CONVERGENCE OF THE ORDER-DEPENDENT MAPPING

Conventions and premises

The quartic oscillator is H = p²/2 + x²/2 + gx⁴, with [x, p] = i and g > 0. E(g) is the level with a fixed quantum number n = 0, 1, 2, …, and ν = n + 1/2. Its perturbation series is Σ aⱼgʲ, with a₀ = ν. Powers of complex numbers are principal values, and a prime denotes a derivative. Binomial coefficients are binom(u, m) = u(u − 1)…(u − m + 1)/m!, with binom(u, 0) = 1. Constants in bounds may depend on n, but not on the order k.

Three known properties of the levels (the Loeffel–Martin, Simon and Bender–Wu results) are taken as premises.

(i) E(g) is analytic in the g plane cut along the negative real axis, and real for g > 0. Both E and gE′ extend continuously to the edges of the cut and are bounded in modulus by C(1 + |g|^(1/3)).

(ii) The perturbation series is asymptotic to E(g) as g → 0⁺.

(iii) For s → 0⁺ the function σ(s) = Im E(−s + i0) behaves as B s^(−ν) exp(−A/s), with B > 0, and this asymptotic form may be differentiated. The exponent A/s is the barrier integral 2∫(x² − 2sx⁴)^(1/2) dx, taken from x = 0 to the positive zero of the integrand.

By (iii), sσ′/σ grows as A/s for small s. Hence there is a number ρ₀, with 0 < ρ₀ ≤ 1, such that for 0 < s ≤ ρ₀

B/2 ≤ σ(s) s^ν exp(A/s) ≤ 2B  and  sσ′(s) ≥ σ(s).  (1)

Problem 1. The series and the barrier

Give a recursion for the aⱼ, evaluate it for the ground state, and find A.

Solution. Let |m⟩ be the harmonic states and G = Σ |m⟩⟨m|/(m − n), summed over m ≠ n. Expand the eigenvector as Σ gʲ|ψⱼ⟩, with |ψ₀⟩ = |n⟩ and ⟨n|ψⱼ⟩ = 0 for j ≥ 1. The terms of order gʲ in the eigenvalue equation give

aⱼ = ⟨n|x⁴|ψⱼ₋₁⟩,
|ψⱼ⟩ = G(a₁|ψⱼ₋₁⟩ + … + aⱼ|ψ₀⟩ − x⁴|ψⱼ₋₁⟩).  (2)

For n = 0 the ladder operators give x⁴|0⟩ = (3/4)|0⟩ + (3√2/2)|2⟩ + (√6/2)|4⟩. Therefore a₁ = 3/4 and a₂ = −(9/2)/2 − (3/2)/4 = −21/8. The next steps give a₃ = 20.8125, a₄ = −241.289 and a₅ = 3580.98, and the ninth gives a₉ = 8.335 × 10⁸.

The barrier ends at x = (2s)^(−1/2). With u = 2sx², the barrier integral becomes (1/(2s)) ∫₀¹ (1 − u)^(1/2) du = 1/(3s). Thus A = 1/3.

Problem 2. The mapping and its polynomials

For a parameter ρ > 0 put

g = ρλ/(1 − λ)^(3/2),  (3)

Φ(λ) = (1 − λ)^(1/2) E(ρλ/(1 − λ)^(3/2)).  (4)

Show that each g > 0 corresponds to one λ in (0, 1). Find the coefficients of the expansion Σ Pₖ(ρ)λᵏ of Φ, and define an approximant of order k.

Solution. On (0, 1) the derivative d(ln g)/dλ = 1/λ + 3/(2(1 − λ)) is positive, and g runs from 0 to ∞. The correspondence is therefore one to one.

The term aⱼgʲ contributes aⱼρʲλʲ(1 − λ)^((1 − 3j)/2) to Φ. The coefficient of λᵐ in (1 − λ)^(−q) is binom(q + m − 1, m). With q = (3j − 1)/2 and m = k − j this gives

Pₖ(ρ) = Σ aⱼ binom(k + (j − 3)/2, k − j) ρʲ,  j = 0, …, k.  (5)

So Pₖ is a polynomial built from a₀, …, aₖ. For the ground state,

P₀ = 1/2,  P₁ = −1/4 + 3ρ/4,  P₂ = −1/16 + 3ρ/4 − 21ρ²/8.

Since E = (1 − λ)^(−1/2) Φ, the approximant of order k is

Sₖ = (1 − λ)^(−1/2) [P₀ + P₁(ρ)λ + … + Pₖ(ρ)λᵏ],  (6)

with λ fixed by (3). The level E does not depend on ρ, but Sₖ does. An order-dependent mapping is a choice of one value ρ = ρₖ for each order.

Problem 3. Equivalence with variational perturbation theory

For a trial frequency Ω > 1 write

H(δ) = p²/2 + Ω²x²/2 + δ[(1 − Ω²)x²/2 + gx⁴],

so that H(1) = H. Variational perturbation theory expands the level of H(δ) through δᵏ and then sets δ = 1. (a) Show that the result is Sₖ. (b) Find the condition for Sₖ to be stationary in Ω.

Solution. (a) Define λ = 1 − 1/Ω². The squared harmonic frequency of H(δ) is Λ² = Ω²(1 − δλ), and its quartic coupling is δg. Rescaling x by Λ^(−1/2) shows that its level is ΛE(δg/Λ³). Define ρ by g/Ω³ = ρλ, which is (3) because Ω⁻³ = (1 − λ)^(3/2). The level becomes

Ω(1 − δλ)^(1/2) E(ρδλ/(1 − δλ)^(3/2)) = ΩΦ(δλ).

Its expansion through δᵏ, taken at δ = 1, is (6). The two methods agree order by order, with

λ = 1 − 1/Ω²,  Ω³ − Ω = g/ρ.  (7)

An order-dependent ρ is thus an order-dependent trial frequency.

(b) At fixed g, (7) gives Ω dλ/dΩ = 2(1 − λ) and Ω dρ/dΩ = −ρ(2 + λ)/λ. One term of Sₖ then has the derivative

d(ΩPⱼλʲ)/dΩ = Uⱼλʲ⁻¹ − Wⱼλʲ,

where Uⱼ = 2(jPⱼ − ρPⱼ′) and Wⱼ = (2j − 1)Pⱼ + ρPⱼ′. By (5), the coefficient of aᵢρⁱ in Uⱼ₊₁ vanishes for i = j + 1, and for i ≤ j it is

2(j + 1 − i) binom(j + 1 + (i − 3)/2, j + 1 − i) = (2j − 1 + i) binom(j + (i − 3)/2, j − i).

The right side is the coefficient of aᵢρⁱ in Wⱼ. Hence Uⱼ₊₁ = Wⱼ, and with U₀ = 0 the sum telescopes:

dSₖ/dΩ = −λᵏ[(2k − 1)Pₖ + ρPₖ′].  (8)

The approximant is stationary in Ω where ρ²ᵏ⁻¹Pₖ is stationary in ρ. Three rules for choosing ρₖ now take the common form

αPₖ(ρ) + βρPₖ′(ρ) = 0.  (9)

The pair (α, β) is (1, 0) for a zero of Pₖ, (0, 1) for a stationary point of Pₖ, and (2k − 1, 1) for a stationary point of Sₖ. None of the three conditions contains g.

For the ground state at k = 1, the zero is ρ = 1/3 and the variational point is ρ = 1/6, for which Ω³ − Ω = 6g. At k = 2 the polynomial P₂ = −(21/8)(ρ − 1/7)² − 1/112 has a stationary point at ρ = 1/7 and no real zero. A given rule can therefore lack a solution at a given order.

Problem 4. A bound in the slit disc

Let D be the disc |z| < 1 slit along the interval (−1, 0]. For 0 < ρ ≤ ρ₀, show that Φ(z) is analytic in D, and that Φ and ρ ∂Φ/∂ρ have a bound there that does not depend on ρ.

Solution. The phase of g(z) = ρz/(1 − z)^(3/2) is arg z − (3/2) arg(1 − z), a bounded harmonic function in the upper half disc. It equals 0 on (0, 1) and π on (−1, 0). On the arc z = exp(iθ), with 0 < θ < π, we have 1 − z = 2 sin(θ/2) exp(i(θ − π)/2), so the phase is

θ − (3/4)(θ − π) = (3π + θ)/4.

This lies between 3π/4 and π. By the maximum principle the phase lies strictly between 0 and π inside the half disc. The lower half disc follows by complex conjugation. Thus g(z) maps D into the cut plane, and Φ is analytic in D by (i).

Next, ρ ∂Φ/∂ρ = (1 − z)^(1/2) gE′(g), and |1 − z|^(1/2)|g|^(1/3) = (ρ|z|)^(1/3) ≤ 1. The exponents 3/2 in (3) and 1/2 in (4) thus cancel the growth of E at z = 1, where g is infinite. With |1 − z| ≤ 2, premise (i) gives

|Φ| ≤ M,  |ρ ∂Φ/∂ρ| ≤ M,  M = C(1 + √2).  (10)

Problem 5. The coefficients and the remainder

For 0 < ρ ≤ ρ₀, represent Pₖ and the error of Sₖ by integrals over the boundary of D, and bound the error. Apply the same argument to the aⱼ.

Solution. On the upper edge of the slit, z = −t + i0 with 0 < t < 1, the coupling is −s + i0 and the imaginary part of Φ is w(t), where

s = ρt/(1 + t)^(3/2),  w(t) = (1 + t)^(1/2) σ(s).

Since s ≤ ρt ≤ ρ₀, (1) applies, and w is positive. Small arcs around z = 0 and z = 1 contribute nothing in the limit, because Φ is bounded. For 0 < λ < 1, Cauchy's formula reads

Φ(λ) = (1/(2πi)) ∮ Φ(z) dz/(z − λ) − (1/π) ∫₀¹ w(t) dt/(t + λ),

with the unit circle traversed anticlockwise. Insert the finite geometric sum

1/(z − λ) = 1/z + λ/z² + … + λᵏ/zᵏ⁺¹ + λᵏ⁺¹/(zᵏ⁺¹(z − λ))

in the first integral, and the same sum with z = −t in the second. All the integrals converge at t = 0, because w vanishes faster than any power of t. By (ii) and the uniqueness of asymptotic expansions, the coefficient of λᵏ is Pₖ:

Pₖ = Jₖ + (−1)ᵏ⁺¹ Iₖ,
Jₖ = (1/(2πi)) ∮ Φ(z) dz/zᵏ⁺¹,  Iₖ = (1/π) ∫₀¹ w(t) dt/tᵏ⁺¹.  (11)

From (10), |Jₖ| ≤ M and |ρJₖ′| ≤ M. From (1), ρIₖ′ ≥ Iₖ > 0, so Iₖ increases with ρ. The remainder of the geometric sum gives

E − Sₖ = Ωλᵏ⁺¹ [(1/(2πi)) ∮ Φ(z) dz/(zᵏ⁺¹(z − λ)) + ((−1)ᵏ/π) ∫₀¹ w(t) dt/(tᵏ⁺¹(t + λ))].  (12)

On the circle |z − λ| ≥ 1 − λ = 1/Ω², so the first term in the bracket is at most MΩ² in modulus. The modulus of the second lies between Iₖ/2 and Iₖ/λ. With λΩ² = Ω² − 1,

|E − Sₖ| ≤ Ωλᵏ [M(Ω² − 1) + Iₖ].  (13)

Applied to E itself, in the slit disc |g| < ρ₀, the same argument gives

aⱼ = ((−1)ʲ⁺¹/π) ∫ σ(s) ds/sʲ⁺¹ + O(ρ₀⁻ʲ),

with the integral taken from 0 to ρ₀. For large j the integrand concentrates at small s, and (iii) yields aⱼ ~ (−1)ʲ⁺¹ (B/π) Γ(j + ν)/A^(j + ν). The unmapped series therefore diverges for every g > 0.

Problem 6. The critical scale of ρ

Put ρ = μA/k, with μ > 0 fixed and k large enough that ρ ≤ ρ₀. Show that there is a number μ* such that Iₖ → 0 for μ < μ*, while Iₖ grows exponentially with k for μ > μ*.

Solution. The factors t⁻ᵏ and exp(−A/s) compete in Iₖ. Write

A/s = (k/μ) f(t) ln(1/t),  f(t) = (1 + t)^(3/2)/(t ln(1/t)).

The function f tends to infinity at both ends of (0, 1). Setting its logarithmic derivative to zero gives

ln(1/t) = 2(1 + t)/(2 − t).

The left side falls from ∞ to 0 and the right side is positive and rising, so there is one root t*. It is the minimum of f:

t* = 0.24296,  μ* = f(t*) = 4.0312.  (14)

Let μ < μ*. Then t⁻ᵏ = exp[μA/(s f(t))] ≤ exp[(μ/μ*)A/s], and also 1/t ≤ 1/s. By (1),

w(t)/tᵏ⁺¹ ≤ 2√2 B s^(−ν − 1) exp[−(1 − μ/μ*)A/s].

The right side tends to zero with s, and s ≤ μA/k for all t. Hence the integrand tends to zero uniformly, and Iₖ → 0.

Let μ > μ*. There is an interval around t* on which [1 − f(t)/μ] ln(1/t) ≥ κ for some κ > 0. On that interval (1) gives

w(t)/tᵏ⁺¹ ≥ (B/2) t⁻ᵏ exp(−A/s) ≥ (B/2) exp(κk).

The integrand is positive elsewhere, so Iₖ grows at least as fast as a constant times exp(κk).

Problem 7. Convergence and its rate

Fix g > 0. (a) Decide whether Sₖ converges for ρₖ = μA/k, with μ < μ* and with μ > μ*. (b) Treat the case in which ρₖ is chosen by one of the rules (9).

Solution. Whenever Iₖ ≤ M, (13) and λ ≤ exp(−1/Ω²) give

|E − Sₖ| ≤ MΩ³ exp(−k/Ω²).  (15)

(a) For μ < μ*, Problem 6 shows that Iₖ ≤ M for all large k. Put y = (g/ρₖ)^(1/3) = (gk/(μA))^(1/3). From Ω³ − Ω = y³ it follows that Ω > y, and then that Ω² = 1 + y³/Ω < 1 + y². The trial frequency thus grows as k^(1/3), and Ω³ = O(k). In the exponent,

k/Ω² > k/(1 + y²) > k/y² − k/y⁴.

The first term on the right is proportional to k^(1/3), and the second is O(k^(−1/3)). For all large k, with a constant K that depends on g and μ,

|E − Sₖ| ≤ K k exp(−c k^(1/3)),  c = (μA/g)^(2/3).  (16)

The sequence converges to E for every g > 0.

For μ > μ*, (12) gives |E − Sₖ| ≥ Ωλᵏ⁺¹(Iₖ/2 − MΩ²). Here Iₖ grows exponentially in k, whereas ln λᵏ = O(k^(1/3)) and Ω² = O(k^(2/3)). The sequence diverges for every g > 0.

(b) Let ρₖ be a solution of (9) with 0 < ρₖ ≤ ρ₀. Insert (11) in (9) and use the bounds that follow (11):

(α + β)Iₖ ≤ αIₖ + βρIₖ′ = |αJₖ + βρJₖ′| ≤ (α + β)M.

Each of the three rules therefore enforces Iₖ ≤ M, and (15) holds.

The rule also bounds ρₖ from above. For any μ > μ*, Iₖ at ρ = μA/k exceeds M when k is large. Since Iₖ increases with ρ, the solution must lie below μA/k. Hence

lim sup kρₖ ≤ μ*A = 1.344.

A lower limit has to be imposed on the choice. If kρₖ^(2/3) stays bounded, so does k/Ω², and the right side of (15) does not tend to zero. Fix μ₁ with 0 < μ₁ < μ*. Take for ρₖ any solution of (9) in the window μ₁A/k ≤ ρ ≤ ρ₀, and take ρₖ = μ₁A/k at orders where the window holds none. Then ρₖ is of order 1/k. The right side of (15) increases with Ω, and within the window Ω is largest at the lower end. So (16) holds with μ = μ₁.

Under premises (i) to (iii), zeros or stationary points chosen in this window give a sequence that converges for every g > 0, with an error of at most O(k exp(−c k^(1/3))). By Problem 3 the same holds for variational perturbation theory with the frequencies given by (7).

Problem 8. The ground state at g = 1

For odd k up to 9, evaluate Sₖ − E at a positive zero of Pₖ, and at ρ = μA/k with μ = 3/2 and μ = 6.

Solution. By (5), Pₖ(0) is negative for k ≥ 1. The leading coefficient aₖ is positive at these odd orders, so a positive zero exists. For each ρ, (7) gives Ω and λ, and (6) gives Sₖ. For comparison, diagonalising H in the lowest 40 states of an oscillator of frequency 3 gives E = 0.803770651.

k ; zero ρₖ ; ρₖk/A ; error at the zero ; error for μ = 3/2 ; error for μ = 6
1 ; 0.333 ; 1 ; 0.032 ; 0.065 ; 0.23
3 ; 0.117 ; 1.05 ; 3.5 × 10⁻⁴ ; 0.0036 ; 0.53
5 ; 0.0771 ; 1.16 ; −7.2 × 10⁻⁷ ; 1.3 × 10⁻⁴ ; 1.4
7 ; 0.0498 ; 1.05 ; −8.2 × 10⁻⁶ ; 3.6 × 10⁻⁶ ; 3.7
9 ; 0.0351 ; 0.948 ; −8.3 × 10⁻⁶ ; −9.2 × 10⁻⁸ ; 9.2

All the listed zeros lie below μ*A/k. Inequality (16) is an upper bound at large k and does not require the error to fall at each step. From k = 1 to k = 5 to k = 9 the error falls in modulus for μ = 3/2, which is below μ*, and rises for μ = 6, which is above μ*.

The errors of successive odd orders cross close to μ* = 4.0312, as the figure shows by plotting |Sₖ − E| against μ, with ρ = μA/k, for the ground state at g = 1. Well below μ* the error falls by several powers of ten between k = 1 and k = 9, while above μ* it grows with k, so the critical scale of Problem 6 is already visible at these low orders. The narrow dips at small μ mark points where Sₖ − E changes sign.

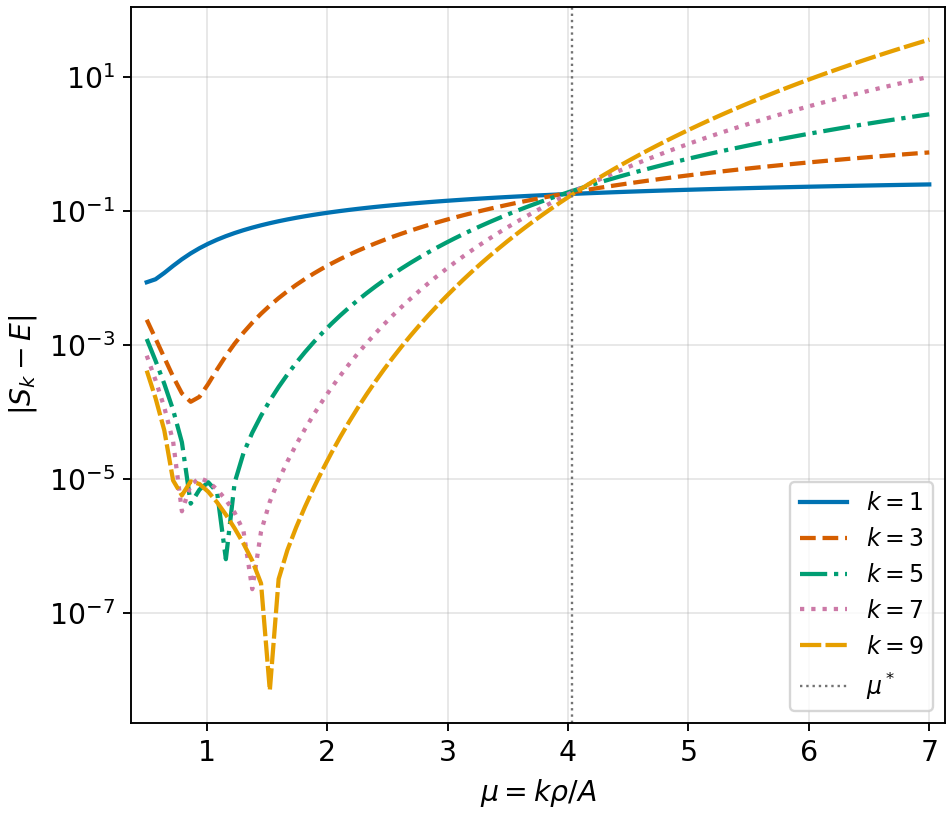

Problem 9. From the levels to the free energy

An oscillator has the levels ħωEₙ(g). With τ = k_BT/(ħω), its free energy is F = −k_BT ln Σ exp(−Eₙ/τ). Let F(N) be the same expression restricted to n = 0, …, N − 1. Let F(N, k) be F(N) with each level replaced by its approximant Sₖ. Bound both errors.

Solution. The derivatives of F(N) with respect to the energies ħωEₙ are Boltzmann probabilities, which are positive and sum to 1. By the mean value theorem,

|F(N, k) − F(N)| ≤ ħω max |Sₖ − Eₙ|,  (17)

with the maximum taken over the N levels. Each level obeys (16), with its own μ < μ*. So at fixed N the left side is O(k exp(−c k^(1/3))), where c is the smallest of the N constants.

For the omitted levels use x⁴ ≥ 2dx² − d², valid for any d > 0. It bounds H from below by a harmonic oscillator of frequency Λ = (1 + 4gd)^(1/2), shifted by −gd². The min–max principle gives

Eₙ ≥ (n + 1/2)Λ − gd².

The omitted part of the partition sum is therefore bounded by a geometric series. The retained part is at least exp(−E₀/τ), and the harmonic ground state, used as a trial state, gives E₀ ≤ 1/2 + 3g/4. With ln(1 + u) ≤ u,

0 ≤ F(N) − F ≤ k_BT exp([1/2 + 3g/4 + gd² − (N + 1/2)Λ]/τ)/(1 − exp(−Λ/τ)).  (18)

Letting first k → ∞ and then N → ∞ gives F for every g > 0 and T > 0.

Problem 10. A soft polar phonon in SrTiO₃

The compiled values for SrTiO₃ are a lattice constant of 3.905 Å (room temperature; Zhang 2017), a static dielectric constant εₛ = 310 (room temperature; Hong 2013) and a high-frequency dielectric constant ε∞ = 5.2 (temperature not stated; Pishtshev 2010).

Model one Cartesian component of the soft mode as a dispersionless phonon: each cubic cell, of volume V, holds an independent coordinate u with mass m and potential energy mω²u²/2 + bu⁴. Its dipole moment Qu couples to the macroscopic field. The assumed parameters of the model are ħω = 3 meV, m = 30 amu and Q = 8 elementary charges, and ε∞ is taken to be independent of temperature. Define b by requiring that the classical susceptibility of the model equal εₛ − ε∞ at room temperature, taken as Tᵣ = 300 K.

(a) Find b and g. (b) Find the anharmonic part of the quantum free energy at T = 30 K.

Solution. (a) Measuring u in units of (ħ/(mω))^(1/2) turns the Hamiltonian of one cell into ħωH, with g = bħ/(m²ω³).

In a field ℰ the energy gains the term −Quℰ. Differentiating the classical Boltzmann average of u at ℰ = 0 gives the condition

εₛ − ε∞ = Q²⟨u²⟩/(ε₀Vk_BTᵣ),

where ε₀ is the vacuum permittivity. Put v = u(mω²/(k_BTᵣ))^(1/2). The Boltzmann weight becomes exp(−v²/2 − γv⁴), with γ = gk_BTᵣ/(ħω), and the condition reads

⟨v²⟩ = mω²ε₀V(εₛ − ε∞)/Q².  (19)

With V = 59.5 Å³, the right side is 0.101. The left side equals 1 at γ = 0 and tends to 0 for large γ. Its derivative, −(⟨v⁶⟩ − ⟨v²⟩⟨v⁴⟩), is negative because v² and v⁴ increase together. So (19) has one root, and quadrature gives γ = 9.82. Hence

g = 1.14,  b = 1.59 eV/Å⁴.

(b) Here τ = 0.862. Keep N = 6 levels. With d = 2, (18) bounds the effect of the omitted levels by 9.6 × 10⁻⁸ meV per cell.

For level n choose μ = 1/(n + 1), which is below μ* for every n. Then ρₖ = 1/(3k(n + 1)), and the trial frequency follows from Ω³ − Ω = 3k(n + 1)g. By (16) and (17), F(6, k) converges to F(6), and the bound holds with c = (18g)^(−2/3) = 0.133. The coefficients of each level from (2), inserted in (5) and (6), give per cell

F(6, 1) = 2.3490 meV,
F(6, 3) = 2.2315 meV,
F(6, 5) = 2.2309 meV.

The six lowest levels from diagonalisation, in the basis of Problem 8, give 2.2312 meV. The fifth-order result agrees with this to better than one part in a thousand. The same coefficients, summed through g⁵ without the mapping, put the ground level at 6520 ħω, whereas diagonalisation gives 0.8284 ħω.

For b = 0 the free energy is k_BT ln[2 sinh(1/(2τ))] = 0.5282 meV per cell. Subtracting it from F(6, 5) gives the anharmonic free energy of the model at 30 K:

ΔF = 1.70 meV per cell, or ΔF/V = 4.58 J/cm³,

for one Cartesian component of the soft mode.